Working notes: odd oxygen at 40 km, equinox, as a one-variable model

Premises

I take a parcel of air with fixed number densities [O2] and [M], where M is any collision partner, O2 included. All oxygen atoms count as one species O. There is no transport, and four reactions act:

R1: O2 + light → O + O, rate J1 [O2]
R2: O + O2 + M → O3 + M, rate k2 [O][O2][M]
R3: O3 + light → O2 + O, rate J3 [O3]
R4: O + O3 → O2 + O2, rate k4 [O][O3]

Each rate counts reaction events per volume and time, so R1 makes two O per event. I abbreviate P = J1 [O2] and b = k2 [O2][M]. The balances are

d[O]/dt = 2P − b [O] + J3 [O3] − k4 [O][O3]
d[O3]/dt = b [O] − J3 [O3] − k4 [O][O3].

Adding them cancels R2 and R3. For odd oxygen, X = [O] + [O3], I get

dX/dt = 2P − 2 k4 [O][O3].

Reduction to one variable

My model adds one constraint: R2 and R3 balance at every moment. Then

[O]/[O3] = r, with r = J3/(k2 [O2][M]),

so [O3] = X/(1 + r) and [O] = rX/(1 + r). The state is the single number X, and

dX/dt = 2P − 2 k4 r X²/(1 + r)².

Steady state

Setting the right side to zero gives k4 r [O3]² = P. With r inserted, the steady ozone density, which I call Z, is

Z = [O2] (J1 k2 [M]/(J3 k4))^(1/2),

and the steady odd oxygen is X* = (1 + r) Z.

Growth and relaxation

I define τ = X*/(4P) and scale with y = X/X* and s = t/(2τ). All parameters drop out:

dy/ds = 1 − y².

From y = 0 at t = 0 the solution is y = tanh s, that is

X(t) = X* tanh(t/(2τ)).

For a general start y(0) = y₀ ≥ 0 I find

(y − 1)/(y + 1) = [(y₀ − 1)/(y₀ + 1)] exp(−t/τ).

The right side vanishes at long times, so each such start leads to X*. Close to the steady state the denominators y + 1 and y₀ + 1 both tend to 2, and y − 1 itself decays as exp(−t/τ). The tanh therefore carries 2τ in its argument, while τ is the e-folding time of a small disturbance.

Where O3 dominates the family, r → 0 and X* → Z. The relaxation time becomes

τ → Z/(4 J1 [O2]) = (1/4) (k2 [M]/(J1 J3 k4))^(1/2).

In this limit ozone depends on the ratio J1/J3 and the relaxation time on the product J1 J3. If I halve both photolysis constants, Z stays put and τ doubles.

Numbers for the model parcel

I assume [M] = 8 × 10¹⁶ cm⁻³, an O2 fraction of 0.2, J1 = 3 × 10⁻¹⁰ s⁻¹, J3 = 10⁻³ s⁻¹, k2 = 10⁻³³ cm⁶ s⁻¹ and k4 = 2 × 10⁻¹⁵ cm³ s⁻¹. These are round parameters of a model, and what follows belongs to that model.

b = 1.28 s⁻¹
r = 7.81 × 10⁻⁴
Z = 1.75 × 10¹² cm⁻³
[O] = 1.37 × 10⁹ cm⁻³
τ = 9.14 × 10⁴ s, or 25.4 h

Ozone dominates the family here, since r is below one hundredth.

Equinox light

For the equinox I assume a square wave: 12 h of sunlight with constant J1 and J3, then 12 h of darkness with J1 = J3 = 0. In the dark the constraint gives r = 0, so [O] = 0 and dX/dt = 0. The family waits, stored as ozone, and resumes at dawn with the X it had at dusk. The clock in the tanh therefore counts sunlit time. With T the length of one sunlit window, N windows from zero give

X = X* tanh(N T/(2τ)).

One window brings X to 0.232 of X*. Reaching 0.9 of X* takes 74.7 h of sunlight, or 6.23 windows, so it happens on the seventh day. A small disturbance is multiplied by exp(−T/τ) = 0.623 in each cycle of day and night.

The plot below shows X/X* in the one-variable model under this square-wave light, for starts at zero and at twice X*, with T = 12 h and τ = 25.4 h held fixed. Both curves approach X* in steps, moving in sunlight and staying flat at night. The curve from zero crosses the line at 0.9 of X* soon after the seventh dawn.

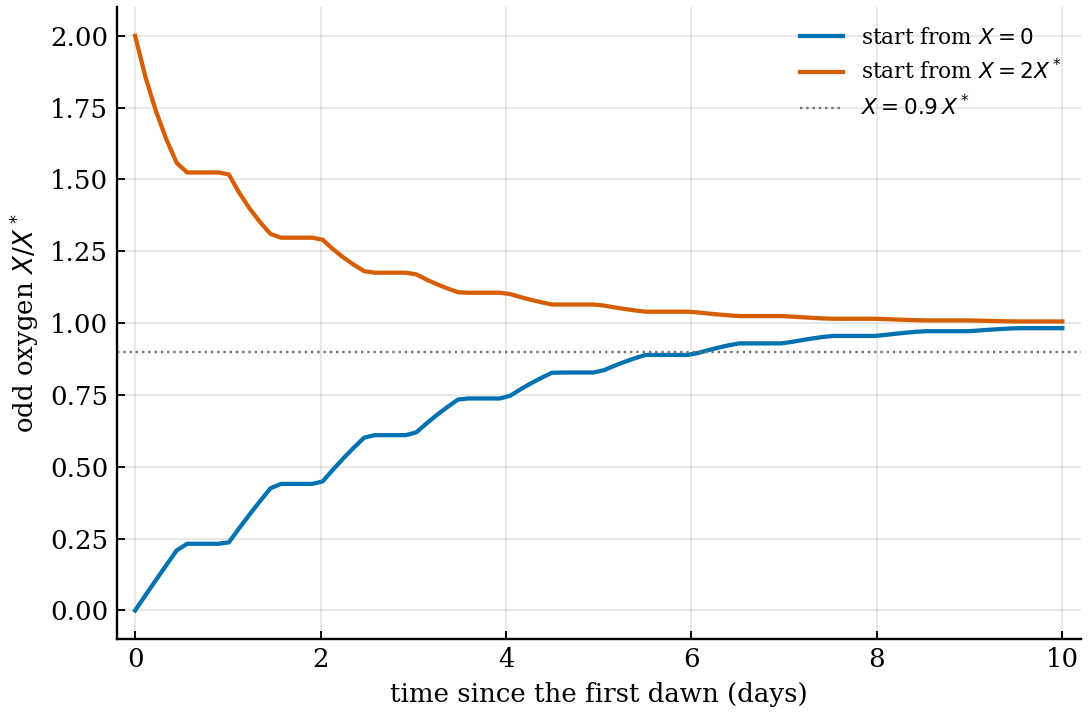

Comparison with the full mechanism

Now I drop the constraint and keep both balances, in constant sunlight. At steady state the sum gives k4 [O][O3] = P, and the ozone balance gives b [O] = J3 [O3] + P. Eliminating [O],

J3 [O3]² + P [O3] − bP/k4 = 0.

With δ = k4 Z/b, which also equals P/(J3 Z), the positive root is

[O3] = uZ, u = (1 + δ²/4)^(1/2) − δ/2,

and the partitioning is [O]/[O3] = r/u². Ozone lies below Z, and the atom share lies above r, because R4 also removes ozone.

For the relaxation I linearise the two balances about this steady state. The two decay rates λ solve λ² − Sλ + D = 0, with

S = b + J3 + k4 ([O] + [O3])
D = 2 k4 (b [O] + J3 [O3]) = 4 k4 J3 Z (1 + δ²/4)^(1/2).

The slower rate is

λ = 2D/(S + (S² − 4D)^(1/2)).

As δ → 0 at fixed r, u → 1 and λτ → 1. The one-variable model is thus the limit δ → 0 of the full mechanism, and the formula with Z in place of X* needs r → 0 as well.

For the parcel, δ = 0.00274. Side by side:

[O3] in cm⁻³: one variable 1.7527 × 10¹², full 1.7503 × 10¹²
[O]/[O3]: one variable 7.8125 × 10⁻⁴, full 7.8339 × 10⁻⁴
relaxation time in s: one variable 91358, full 91607
Z/(4 J1 [O2]) in s: 91287

The full mechanism has 0.14 % less ozone and relaxes 0.27 % more slowly.

The constraint can be checked on its own. With R2 and R3 alone, the mismatch [O] − r [O3] decays at the rate b + J3, which is a time of 0.781 s. That is less than one ten-thousandth of τ.

Dusk can be bounded too. In the dark no reaction makes O, and each R4 event uses up one O and removes two units of X. The loss during a night is then at most twice the [O] present at dusk. Starting from the full steady state, this is at most 0.16 % of X, against zero in the one-variable model.